RIGIDITY THRESHOLD OF Ge–Sb–Te NETWORK GLASSES

Problem

A glass Ge(x)Sb(y)Te(1−x−y), with atomic fractions x of Ge and y of Sb, is modelled as a covalent network that obeys the 8 − N rule. Every bond length and every bond angle is constrained. Find the compositions at which the mean-field number of floppy modes per atom falls to zero, and place Ge₁₅Sb₁₀Te₇₅ relative to them.

Answer

The threshold lies at the mean coordination r = 12/5 = 2.4, which is the line 2x + y = 2/5 = 0.4. The model network of Ge₁₅Sb₁₀Te₇₅ lies on this line.

MODEL AND CONVENTIONS

An atom with N valence electrons is assumed to form 8 − N bonds. With the given values N = 4, 5 and 6 for Ge, Sb and Te, the coordination numbers are 4, 3 and 2. All results below belong to this model network.

The network has n atoms at positions pᵢ, joined by B bonds. It is connected and has no dangling bonds, and two atoms share at most one bond. Atom i has coordination rᵢ, and r is the mean of rᵢ over all atoms. No two bonds at an atom are collinear, and the bonds at a Ge or Sb atom span three dimensions.

The reference structure is unstressed. Small displacements δpᵢ cost the harmonic energy

U = ½ Σ α (δℓ)² + ½ Σ β (δθ)².

The first sum runs over the bond lengths ℓ and the second over the angles θ between bonds that meet at an atom. The changes δℓ and δθ are taken to first order in the displacements. The stiffnesses α and β are positive and may differ from term to term. There is no term for torsion about a bond and none for non-bonded interactions.

A zero mode is a displacement pattern with U = 0. Since U is a sum of squares with positive coefficients, a zero mode leaves every bond length and every bond angle unchanged to first order. The zero modes form a vector space that contains the three translations and three rotations of the whole network. The dimension of this space, less these six, is the number Φ of floppy modes.

We write f for the limit of Φ/n as n grows at fixed composition, so f counts floppy modes per atom. The rigidity threshold is the boundary of the range of compositions in which f > 0.

DERIVATION 1: CONSTRAINTS ON THE CARTESIAN COORDINATES

The unknowns are the 3n components of the displacements. We write the conditions for a zero mode as a linear system and find the dimension of its solution space.

Step 1. Mean coordination

Weighting each coordination number by its atomic fraction gives

r = 4x + 3y + 2(1 − x − y) = 2 + 2x + y.   (1)

Step 2. Stretching constraints

Let uⱼ be the unit vector from a chosen atom i to its neighbour j. The length of this bond is unchanged when

δℓ = uⱼ·(δpⱼ − δpᵢ) = 0.   (2)

This is one linear condition per bond. Every bond has two ends, so the sum of all rᵢ is 2B and

B = nr/2.   (3)

Atom i therefore carries rᵢ/2 stretching constraints.

Step 3. Bending constraints

The change δuⱼ of a bond direction is the part of (δpⱼ − δpᵢ)/ℓ perpendicular to uⱼ. It has two components. The neighbours are distinct atoms and can be displaced separately, so the directions at atom i have 2rᵢ free components in all.

The angle between bonds j and k obeys cos θ = uⱼ·uₖ. Because sin θ ≠ 0, the condition δθ = 0 is equivalent to

δuⱼ·uₖ + uⱼ·δuₖ = 0.   (4)

For j = k the same equation holds because the vectors have unit length. There are rᵢ(rᵢ − 1)/2 angles, and we need the number of independent equations among them.

A common rotation δuⱼ = ω × uⱼ solves (4). These rotations form a three-dimensional family, since an ω that leaves two non-collinear directions unmoved is zero. We now show that they are the whole solution space.

For rᵢ = 2 there is one non-trivial equation for four components. Its solution space has dimension three and so coincides with the rotations.

For rᵢ = 3 or 4, choose three linearly independent directions u₁, u₂, u₃ and define a linear map A by Auⱼ = δuⱼ for j = 1, 2, 3. Equation (4) becomes

uₖ·Auⱼ + uⱼ·Auₖ = 0

on a basis. Hence A is antisymmetric, and there is a vector ω with Av = ω × v for every v. If there is a fourth bond, equation (4) gives, for k = 1, 2, 3,

(δu₄ − Au₄)·uₖ = −u₄·Auₖ − uₖ·Au₄ = 0.

A vector perpendicular to a basis vanishes, so δu₄ = Au₄. The fourth bond takes part in the same rotation.

The solution space thus has dimension three within a space of dimension 2rᵢ. The number of independent bending constraints at atom i is

2rᵢ − 3,   (5)

which is 5 for Ge, 3 for Sb and 1 for Te.

As a check, let all angles at an atom have the same cosine γ. In equation (4) the vector multiplying the transverse change δuⱼ is uₖ − γuⱼ. Each equation, regarded as a row of coefficients, then has squared length 2(1 − γ²). Two rows whose angles share a bond have scalar product γ(1 − γ), and two rows without a common bond are orthogonal. The rank of the rows equals the number of non-zero eigenvalues of this matrix of scalar products.

For three bonds the eigenvalues are 2(1 − γ)(1 + 2γ), once, and (1 − γ)(2 + γ), twice. All are positive for a pyramid, −1/2 < γ < 1, so the rank is 3.

For a regular tetrahedron γ = −1/3. The diagonal entries are 16/9, and each row has the product −4/9 with four others. The uniform combination of the six angles has eigenvalue 0. The three combinations that are odd under exchange of opposite angles have eigenvalue 16/9, and the two remaining even ones have 8/3. The six angles therefore give five constraints, in agreement with (5).

Step 4. Rank and nullity

Collect the B stretching equations and 2rᵢ − 3 independent bending equations from each atom as the rows of a matrix R with 3n columns. Expression (5) is linear in rᵢ, so its average depends on the coordinations through their mean. The number of rows is

C = n[r/2 + (2r − 3)] = n(5r/2 − 3).   (6)

The zero modes are the null space of R. By the rank–nullity theorem,

Φ + 6 = 3n − rank R.

Rows that belong to different atoms or bonds may be linearly dependent. Define the number of redundant constraints as S = C − rank R. Eliminating the rank gives

Φ − S = 3n − 6 − C = n(6 − 5r/2) − 6.   (7)

With σ for the limit of S/n, the large network obeys

f − σ = 6 − 5r/2.   (8)

Step 5. Mean-field threshold

The rank of R cannot exceed the number of rows, C. It also cannot exceed 3n − 6, because the six rigid motions lie in the null space. The mean-field premise is that the rank reaches the smaller of these two bounds, up to terms that vanish relative to n. In other words, no finite fraction of the constraints is redundant while a finite fraction of the modes is floppy. At least one of f and σ is then zero, and (8) gives

f = max(0, 6 − 5r/2),   σ = max(0, 5r/2 − 6).   (9)

The floppy modes vanish when the constraints per atom equal the three coordinates per atom:

r/2 + 2r − 3 = 3,   so   r = 12/5.

Inserting (1) gives 2 + 2x + y = 12/5, that is

2x + y = 2/5.   (10)

DERIVATION 2: TORSION ANGLES AND RING CLOSURE

Here the lengths and angles are built into the description from the start, and the unknowns are the twists about the bonds. The threshold follows from the number of rings in the network. Neither the count (5) nor the matrix R is used.

Step 1. Rigid units joined by hinges

Treat each atom, together with the segments that run to its neighbours, as a rigid unit. In a small motion of unit i, a point p attached to it is displaced by

tᵢ + ωᵢ × p,

where ωᵢ is a rotation vector and tᵢ a translation. Combine them into the six-component vector Tᵢ = (ωᵢ, tᵢ).

Two bonded units i and j share the segment from pᵢ to pⱼ and must displace both of its ends equally. Their relative motion leaves these two points fixed, so it is a rotation about the bond. Let e be the unit vector from i to j, and let δτᵢⱼ be the angle of this rotation, positive in the right-handed sense about e. Relative to unit i, a point p of unit j is displaced by

δτᵢⱼ e × (p − pᵢ) = δτᵢⱼ (e × p + pᵢ × e).

Reading off the rotation and the translation gives the hinge equation

Tⱼ − Tᵢ = δτᵢⱼ Hᵢⱼ,   with Hᵢⱼ = (e, pᵢ × e).   (11)

Since pⱼ × e = pᵢ × e, reversing the bond gives Hⱼᵢ = −Hᵢⱼ and δτⱼᵢ = δτᵢⱼ. Each bond therefore carries one torsion variable, whichever way it is traversed.

Different motions of the units give different displacements of the atoms. Indeed, if no atom moves, Tᵢ leaves atom i and two of its neighbours at rest. These three points are not collinear, so Tᵢ = 0. We may therefore count motions of the units in place of motions of the atoms.

Step 2. A spanning tree

Start from any atom and attach the other atoms one at a time, each by a single bond to an atom already reached. This is possible because the network is connected. The result is a spanning tree, which contains all n atoms, has n − 1 bonds and has no ring.

In the tree there is one path from the starting atom to any other atom. Choose the six components of T for the starting unit and the n − 1 torsions of the tree bonds. Applying (11) along the paths then fixes every Tᵢ, and no condition restricts these choices. The six components describe the rigid motion of the whole network, and the torsions describe changes of shape.

Step 3. Closing the rings

The number of bonds left out of the tree is

L = B − (n − 1).   (12)

Each of them, together with the tree path between its ends, forms one ring. We call these the L basic rings.

Restoring such a bond adds its torsion as a new variable and requires (11) to hold across it. Add the hinge equations of all the bonds of its ring, traversed in one sense. Every Tᵢ appears once with each sign and cancels, which leaves

Σ δτᵢⱼ Hᵢⱼ = 0   (sum around the ring).   (13)

This is a set of six scalar equations, three for the orientation and three for the position of the unit reached after one circuit.

Conversely, suppose that (13) holds for a basic ring. Subtracting the hinge equations of its tree bonds leaves the hinge equation of the restored bond. The L basic rings thus enforce (11) on every bond, and any other ring of the network closes as a consequence.

Write the equations (13) as a matrix K with 6L rows and B columns. A motion in which all torsions vanish has all Tᵢ equal and is a rigid motion of the whole. The floppy modes are therefore counted by the null space of K:

Φ = B − rank K.

With S′ = 6L − rank K for the number of redundant closure equations,

Φ − S′ = B − 6L.   (14)

Step 4. Rings from the composition

The network contains nx atoms of Ge and ny atoms of Sb. Every atom supplies two bond ends, each Ge atom two more and each Sb atom one more. Hence 2B = 2n + 2nx + ny. With the abbreviation λ = x + y/2, this and (12) give

B = n(1 + λ),   L = 1 + nλ.   (15)

In the large network λ is the number of basic rings per atom. A Ge atom contributes one ring, an Sb atom half a ring and a Te atom none. Substituting (15) into (14) gives

Φ − S′ = n(1 + λ) − 6(1 + nλ) = n(1 − 5λ) − 6.   (16)

Step 5. Mean-field threshold

The rank of K cannot exceed either 6L or B. The mean-field premise of this route is that it reaches the smaller of the two, up to terms that vanish relative to n. There are 1 + λ torsions and 6λ closure equations per atom, so

f = max(0, 1 − 5λ) = max(0, 1 − 5x − 5y/2).   (17)

The torsions are used up at λ = 1/5, which is one basic ring for every five atoms. The threshold is x + y/2 = 1/5, or

2x + y = 2/5.   (18)

The mean coordination there is 2B/n = 2(1 + 1/5) = 12/5. Equations (10) and (18) are the same line. Inserting (1) into (9) reproduces (17), so the two routes also give the same f on either side of it.

THE LINE AND THE GLASS Ge₁₅Sb₁₀Te₇₅

The line meets the Ge–Te edge of the composition triangle at x = 1/5, y = 0, which is the composition GeTe₄. It meets the Sb–Te edge at x = 0, y = 2/5, which is Sb₂Te₃. Every threshold composition is a weighted mean of these two. The mean-field network is floppy for 2x + y < 2/5 and has redundant constraints for 2x + y > 2/5.

For Ge₁₅Sb₁₀Te₇₅ we have x = 0.15 and y = 0.10. Then 2x + y = 0.40 and r = 2.40, so the composition is on the line. It corresponds to three formula units of GeTe₄ for each one of Sb₂Te₃.

Route 1 gives the following numbers for every 100 atoms of a large network.

Species | Atoms | Stretching | Bending | All constraints
Ge | 15 | 30 | 75 | 105
Sb | 10 | 15 | 30 | 45
Te | 75 | 75 | 75 | 150
Sum | 100 | 120 | 180 | 300

The 300 constraints match the 300 Cartesian coordinates.

Route 2 gives, for the same atoms, 20 basic rings and hence 120 closure equations. These match the 120 torsions. Both routes give f = 0 and σ = 0 in mean field.

Exchanging Ge and Te at fixed Sb content moves the network off the line. Ge₁₀Sb₁₀Te₈₀ has r = 2.30 and f = 0.25 floppy modes per atom. Ge₂₀Sb₁₀Te₇₀ has r = 2.50 and σ = 0.25 redundant constraints per atom.

Floppy modes f and redundant constraints σ, both from the mean-field result (9), are compared in the figure as the Ge fraction x varies at fixed y = 0.10, with these two glasses marked as points. As Ge replaces Te, f falls linearly and reaches zero at x = 0.15, where r = 12/5, and beyond this point σ rises at the same rate. Only at the threshold, the composition Ge₁₅Sb₁₀Te₇₅, do both vanish.

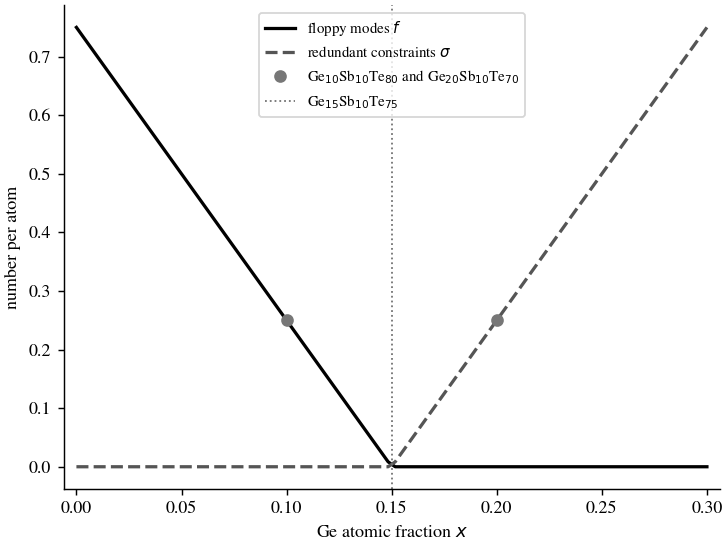

WHAT EACH ROUTE ASSUMES

Premises common to both

(a) The coordinations are 4, 3 and 2. Neither route assumes which species are bonded to which, since (1) and (15) contain the numbers of atoms of each species and no information on their pairing. The position of the line does depend on the coordinations. If a fraction η of the Te atoms has three non-coplanar bonds, r rises by η(1 − x − y), and the threshold becomes

2x + y + η(1 − x − y) = 2/5.

For an assumed η = 0.1, the model of Ge₁₅Sb₁₀Te₇₅ has r = 2.475 and the mean-field value σ = 0.1875.

(b) All bond lengths and bond angles are constrained, and torsions and non-bonded distances cost no energy. The stiffnesses drop out of the result because the zero modes are the same for any positive α and β.

(c) The reference structure is unstressed, and motions are treated to first order. Both routes count infinitesimal motions.

(d) The network is connected and large. At finite n the right side of (7) vanishes at r = 12/5 − 12/(5n), which tends to 12/5 as n grows.

Premises of route 1

Route 1 treats each length and each angle as a separate linear condition on the atomic positions. The count 2rᵢ − 3 requires rᵢ ≥ 2: for an atom with one bond it would give −1, whereas such an atom has no angle. It also requires the stated local geometry. For three coplanar bonds at equal angles, γ = −1/2, the eigenvalue 2(1 − γ)(1 + 2γ) vanishes and the rank falls from 3 to 2. The mean-field premise is that R has the largest rank its size and the rigid motions allow.

Because the conditions are separate, this route allows one class of them to be removed. If the Te angles cost no energy, C falls by n(1 − x − y), and (8) is replaced by

f − σ = 2 − 6x − 7y/2.

The mean-field threshold is then 12x + 7y = 4, and Ge₁₅Sb₁₀Te₇₅ has at least 0.75 floppy modes per atom. The bending constraint at Te is thus a necessary premise of the line 2x + y = 2/5.

Premises of route 2

Route 2 assumes from the outset that each atom with its bonds is a rigid unit and that each bond is a free hinge. It needs two non-collinear bonds at every atom, so that the atomic positions fix the orientation of each unit. It uses connectedness to build the spanning tree. It needs the number of basic rings and makes no use of their sizes in the count. Its mean-field premise is that K has the largest rank its size allows.

Relation between the two sets of premises

Under the stated local geometry the two routes describe the same motions. A motion of the hinged units moves each atom and its neighbours rigidly, so it preserves all lengths and angles and solves the equations of route 1. Conversely, step 3 of route 1 shows that a zero mode rotates all the bonds at an atom together. With the lengths fixed, this is a rigid motion of the unit, and neighbouring units agree at both ends of their common bond.

The number Φ is therefore the same in both routes. Since r = 2 + 2λ, the right sides of (7) and (16) are equal, and it follows that S = S′. The two mean-field premises are equivalent: each states that floppy modes and redundant constraints do not both occur in numbers proportional to n.

The rank premise is a separate assumption

The bonding pattern does not fix the rank. Take a model ring of m twofold atoms, with m even and at least 6, at the positions

pₖ = (cos kφ, sin kφ, (−1)ᵏh),   φ = 2π/m.

The unit of length is the radius, and h measures the puckering. Put s = sin(φ/2) and c = cos(φ/2). Both routes give Φ − S = m − 6, whatever the value of h.

In route 2 the column of K for the bond from k to k + 1, multiplied by the bond length, is (pₖ₊₁ − pₖ, pₖ × pₖ₊₁). With ψ = (k + ½)φ its six components are

−2s sin ψ,   2s cos ψ,   −2h(−1)ᵏ,   −2hc(−1)ᵏ sin ψ,   2hc(−1)ᵏ cos ψ,   2sc.

As functions of k these are mutually orthogonal Fourier components, with squared lengths 2ms², 2ms², 4mh², 2mh²c², 2mh²c² and 4ms²c². For h ≠ 0 the rank is 6, so S′ = 0 and Φ = m − 6. For h = 0 three rows vanish, so S′ = 3 and Φ = m − 3.

In route 1, fixing an angle at fixed bond lengths is equivalent to fixing the distance between second neighbours. Give atom k the radial, tangential and axial displacements azᵏ, bzᵏ and (−1)ᵏwzᵏ, where zᵐ = 1. For each of the m values of z, the first- and second-neighbour conditions are

s²(z + 1)a + sc(z − 1)b + h(z + 1)w = 0,

(z² + 1)a sin φ + (z² − 1)b cos φ = 0.

Neither equation vanishes identically. For h ≠ 0 they are independent: when z ≠ −1 the first contains w and the second does not, and when z = −1 they reduce to b = 0 and a = 0. Hence S = 0. For h = 0 their determinant in a and b is

−s²(z − 1)(z² − 2z cos φ + 1).

It vanishes at the three values z = 1 and z = exp(±iφ), so S = 3. The routes agree for both shapes, and the same bonds give different ranks in different geometries.

The composition does not fix the rank either. Join equal numbers of atoms of Ge₁₀Sb₁₀Te₈₀ and Ge₂₀Sb₁₀Te₇₀ as two regions, by a number of bonds that vanishes relative to n. The overall composition is Ge₁₅Sb₁₀Te₇₅. Hold the Ge-rich region fixed and count coordinates and constraints in the other. The coordinates exceed the constraints by 0.25 per atom of that region, so the whole network has f ≥ 0.125. By (8) it has an equal σ. This network lies on the line and violates the mean-field premise.

Without that premise, equation (8) and σ ≥ 0 still give

f ≥ 1 − 5x − 5y/2.

Every network of the model with 2x + y < 2/5 therefore has a finite fraction of floppy modes. The statement that f vanishes on the line 2x + y = 2/5 and beyond it rests, in both routes, on the mean-field premise.